# Critical growth speed for surface composition modulation

**Problem.** An alloy grows at speed $v$ through a mobile surface layer of thickness $h$. Find the speed below which a small lateral modulation of composition grows. Derive the scaling, the limiting regimes and their crossovers. Evaluate them for a model of GaAs$_{1-c}$Sb$_c$ at 450 °C and 550 °C.

**Premises.** The results hold under these conditions.

- The surface is flat and laterally unbounded. The composition $c$ is uniform across the layer, and the material beneath is frozen.
- The free energy per volume is $f(c)+\kappa|\nabla c|^2$, with constant $\kappa>0$ and no nonlocal elastic term. The exchange potential is therefore $\mu=f'(c)-2\kappa\nabla^2c$.
- The lateral flux is $-M\nabla\mu$, with mobility $M>0$.
- Deposition adds material of composition $c_0$ and buries material of the local composition $c$ at the same rate.
- The modulation is treated to first order in its amplitude, with $g\equiv-f''(c_0)>0$.

## 1. Threshold

The balance of one component in the layer is

$$\frac{\partial c}{\partial t}=\nabla\cdot(M\nabla\mu)+\frac vh\,(c_0-c).\tag{1}$$

Insert $c-c_0\propto e^{\sigma t}\cos kx$, linearise and complete the square:

$$\sigma=Mk^2(g-2\kappa k^2)-\frac vh=\frac{Mg^2}{8\kappa}-\frac vh-2\kappa M\left(k^2-\frac{g}{4\kappa}\right)^2.\tag{2}$$

Renewal lowers every rate by the same amount, so the maximum stays at $k_m^2=g/4\kappa$ for every $v$. Some mode grows if and only if $v<v_c$, and the first to grow has wavelength $\lambda_m=2\pi/k_m$:

$$\boxed{v_c=\frac{hMf''^2}{8\kappa},\qquad \lambda_m=4\pi\sqrt{\frac{\kappa}{|f''|}}}\tag{3}$$

## 2. Dimensional analysis

The units of $g$, $\kappa$ and $M$ are J m⁻³, J m⁻¹ and m⁵ J⁻¹ s⁻¹. They give a length $\sqrt{\kappa/g}$ and an unmixing time $\tau=8\kappa/(Mg^2)$. With $h$ and $v$ there are five parameters and three dimensions, hence two groups: $h\sqrt{g/\kappa}$ and

$$u=\frac{\tau}{h/v}=\frac{8\kappa v}{hMg^2}=\frac{v}{v_c}.$$

Equation (1) contains $h$ and $v$ through the residence time $h/v$, so the first group drops out. With $q=k/k_m$, equation (2) becomes

$$\sigma\tau=1-u-(q^2-1)^2.\tag{4}$$

Small $v$ or $\kappa$, and large $h$, $M$ or $g$, each lead to $u\ll1$. The opposite limits lead to $u\gg1$. If one parameter is varied from a given state, the threshold lies at $v/u$, $\kappa/u$, $uh$, $uM$ or $\sqrt u\,g$, respectively.

## 3. Regimes of the growth speed

For $u<1$, equation (4) gives growth in the band $q_-<q<q_+$, where

$$q_\pm^2=1\pm\sqrt{1-u}.\tag{5}$$

On either side of the threshold, the amplitude at $k_m$ changes by a factor $e$ over a deposited thickness

$$L=\frac{v}{|\sigma(k_m)|}=\frac{hu}{|1-u|}.\tag{6}$$

**Slow growth, $u\ll1$.** Use $\sqrt{1-u}=1-u/2-u^2/8+\dots$ in (5). The band edges $\lambda_m/q_\mp$ are

$$\lambda_{\rm long}=2\pi\sqrt{\frac{Mgh}{v}}\left(1-\frac u8+\dots\right),\qquad \lambda_{\rm short}=2\pi\sqrt{\frac{2\kappa}{g}}\left(1+\frac u8+\dots\right).$$

At leading order the long edge is set by the distance covered with diffusivity $Mg$ in one residence time, and the short edge by the gradient energy. The thickness is $L=hu(1+u+\dots)$.

**Near threshold, $\delta=1-u\ll1$.** Expanding $q_\pm=(1\pm\sqrt\delta)^{1/2}$ gives

$$q_+-q_-=\sqrt\delta\left(1+\frac\delta8+\dots\right),\qquad L=\frac h\delta-h.$$

The band closes as a square root while $L$ diverges. The crossover from slow growth lies at $u=1/2$, where $L=h$.

**Fast growth, $u>1$.** Every mode decays. To measure the remaining tendency to unmix, add a small steady modulation $a\cos kx$ to the arriving composition. The steady solution of the linearised equation (1) has amplitude $Ga$, with

$$G=-\frac{v}{h\sigma}=\frac{u}{u-1+(q^2-1)^2}.$$

The peak gain is $G_m=u/(u-1)=L/h$. It diverges as $u\to1^+$. For $u\gg1$ it is $1+1/u+\dots$, so the film forgets a disturbance within a thickness $h(1+1/u+\dots)$. Since $1/G=1+q^2(q^2-2)/u$, in this limit the film copies arriving modulations with $q^4\ll u$. The crossover lies at $u=2$, where the excess $G_m-1$ equals one.

## 4. Temperature and composition

Assume a regular solution with site density $n$, interaction energy $\Omega>0$, gradient length $b$ and an activated diffusivity $D=D_0e^{-E/k_BT}$:

$$f=n\{\Omega c(1-c)+k_BT[c\ln c+(1-c)\ln(1-c)]\},$$

$$\kappa=n\Omega b^2,\qquad M=\frac{Dc_0(1-c_0)}{nk_BT}.$$

The curvature $f''$ vanishes at the spinodal temperature $T_s=2\Omega c_0(1-c_0)/k_B$. Put $\theta=T/T_s<1$, $A=E/k_BT_s$ and $V=hD_0/4b^2$. Then $g=2n\Omega(1-\theta)$ and $M=D/(2n\Omega\theta)$. The density cancels from (3):

$$v_c=\frac{hD}{4b^2}\frac{(1-\theta)^2}{\theta}=Ve^{-A/\theta}\frac{(1-\theta)^2}{\theta},\qquad \lambda_m=\frac{2\sqrt2\,\pi b}{\sqrt{1-\theta}}.\tag{7}$$

**Cold limit, $\theta\ll1$.** The loss of mobility drives $v_c$ to zero, while the wavelength stays finite:

$$\ln\frac{v_c}{V}=-\frac A\theta-\ln\theta-2\theta+\dots,\qquad \lambda_m=2\sqrt2\,\pi b\left(1+\frac\theta2+\dots\right).$$

**Near the spinodal, $\varepsilon=1-\theta\to0$.** The loss of driving force sends $v_c$ to zero, and $\lambda_m$ diverges as $\varepsilon^{-1/2}$. With $v_s=Ve^{-A}$,

$$v_c=v_s\varepsilon^2\,[1-(A-1)\varepsilon+\dots].$$

**Crossover.** The derivative of $\ln v_c$ is $A/\theta^2-2/(1-\theta)-1/\theta$. It has the sign of $A-(A+1)\theta-\theta^2$, which falls monotonically from $A$ to $-2$ on $0<\theta<1$. There is thus a single maximum, at

$$\theta_*=\tfrac12\left[\sqrt{(A+3)^2-8}-(A+1)\right].\tag{8}$$

For small $A$, $\theta_*=A-2A^2+\dots$. For large $A$, $1-\theta_*=2/A-6/A^2+\dots$.

A speed below $v_c(\theta_*)$ therefore gives instability in a window $\theta_-<\theta<\theta_+$. Inverting the two limiting forms for $v\to0$, with $s=\sqrt{v/v_s}$ and $\Lambda=\ln(V/v)$, gives

$$1-\theta_+=s\left[1+\tfrac12(A-1)s+\dots\right],\qquad \frac{A}{\theta_-}=\Lambda+\ln\frac\Lambda A+\dots$$

The hot edge approaches the spinodal as $\sqrt v$, whereas the cold edge moves logarithmically.

**Composition at fixed temperature.** Write $\xi=c_0-1/2$ and $\theta_0=2k_BT/\Omega<1$, so that $\theta=\theta_0/(1-4\xi^2)$. Expanding (7) gives

$$\frac{v_c(\xi)}{v_c(0)}=1-4\xi^2\,\frac{1+\theta_0}{1-\theta_0}+\dots$$

With $p=4b^2v/(hD)$, instability requires $(1-\theta)^2/\theta>p$, that is

$$\theta<\theta_c=1+\frac p2-\sqrt{p+\frac{p^2}{4}}.$$

The limits are $\theta_c=1-\sqrt p+p/2+\dots$ for $p\ll1$ and $\theta_c=1/p-2/p^2+\dots$ for $p\gg1$, with a crossover at $p$ of order one. If $\theta_0<\theta_c$, the unstable compositions are

$$|\xi|<\tfrac12\sqrt{1-\theta_0/\theta_c}.\tag{9}$$

As $p\to0$ this becomes the spinodal interval $|\xi|<\tfrac12\sqrt{1-\theta_0}$.

## 5. Numbers for the GaAsSb model

Take $c_0$ = 0.5 and $v$ = 0.2 nm/s. The assumed parameters are $\Omega$ = 0.16 eV, $b$ = 0.5 nm, $h$ = 0.3 nm, $D_0$ = 0.001 cm²/s and $E$ = 1.5 eV. The results belong to this model and are not measured properties of GaAsSb.

The spinodal lies at 655 °C, $A$ = 18.75, and the residence time is 1.50 s.

| Quantity | 450 °C | 550 °C |
|---|---|---|
| $\theta$ | 0.779 | 0.887 |
| $D$ (nm²/s) | 3.52 | 65.5 |
| $\tau$ (s) | 4.53 | 1.05 |
| $v_c$ (nm/s) | 0.0662 | 0.285 |
| $\lambda_m$ (nm) | 9.45 | 13.2 |
| $u$ | 3.02 | 0.703 |
| $L$ (nm) | 0.448 (decay) | 0.709 (growth) |
| $p$ | 0.190 | 0.0102 |

**At 450 °C** the layer lies inside the spinodal but is stable. Since $u>2$, it is in the fast-growth regime, with a peak gain of 1.49. Here $\theta_0>\theta_c$, so every composition is stable at this speed.

**At 550 °C** the layer is unstable, with $1/2<u<1$. Wavelengths from 10.6 to 19.6 nm grow. The band width $q_+-q_-$ is 0.569 from (5) and 0.565 from the near-threshold expansion. Equation (9) gives instability for $|\xi|$ < 0.0694, compared with the spinodal half-width 0.168.

**Between the two temperatures** $D$ rises by a factor 18.6, while $(1-\theta)^2/\theta$ is multiplied by 0.231. The critical speed therefore rises by a factor 4.30.

Both temperatures lie below the maximum (8), which is at 569 °C. There $1-\theta_*$ = 0.0923, against 0.0896 from the large-$A$ expansion. Solving $v_c=v$ with (7) gives an unstable window from 513 to 611 °C. The window closes at $v$ = 0.301 nm/s, and above this speed the model layer is linearly stable at every temperature.

Comparing the critical speed $v_c$ from (7) with the growth speed $v$ = 0.2 nm/s, at $c_0$ = 0.5 and the assumed parameters, shows the unstable window as the temperature range where the curve lies above the horizontal line. The case at 550 °C falls inside this window and the case at 450 °C outside it. From its maximum at 569 °C, $v_c$ falls on the cold side through the loss of mobility, and on the hot side through the loss of driving force, reaching zero at the spinodal.

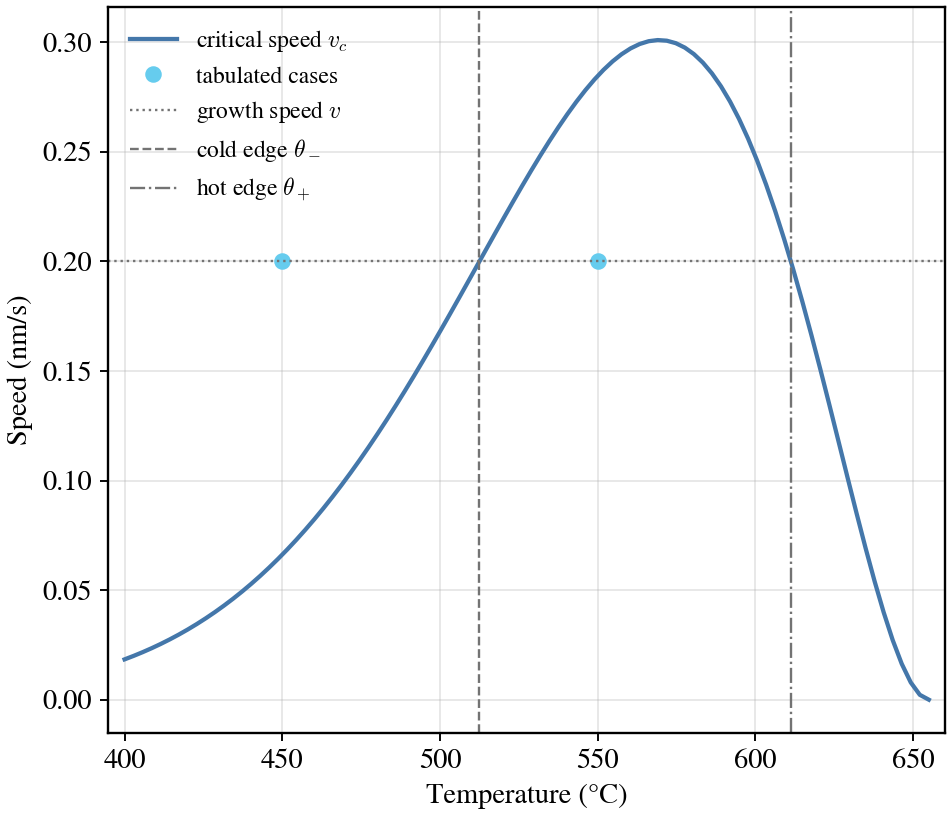

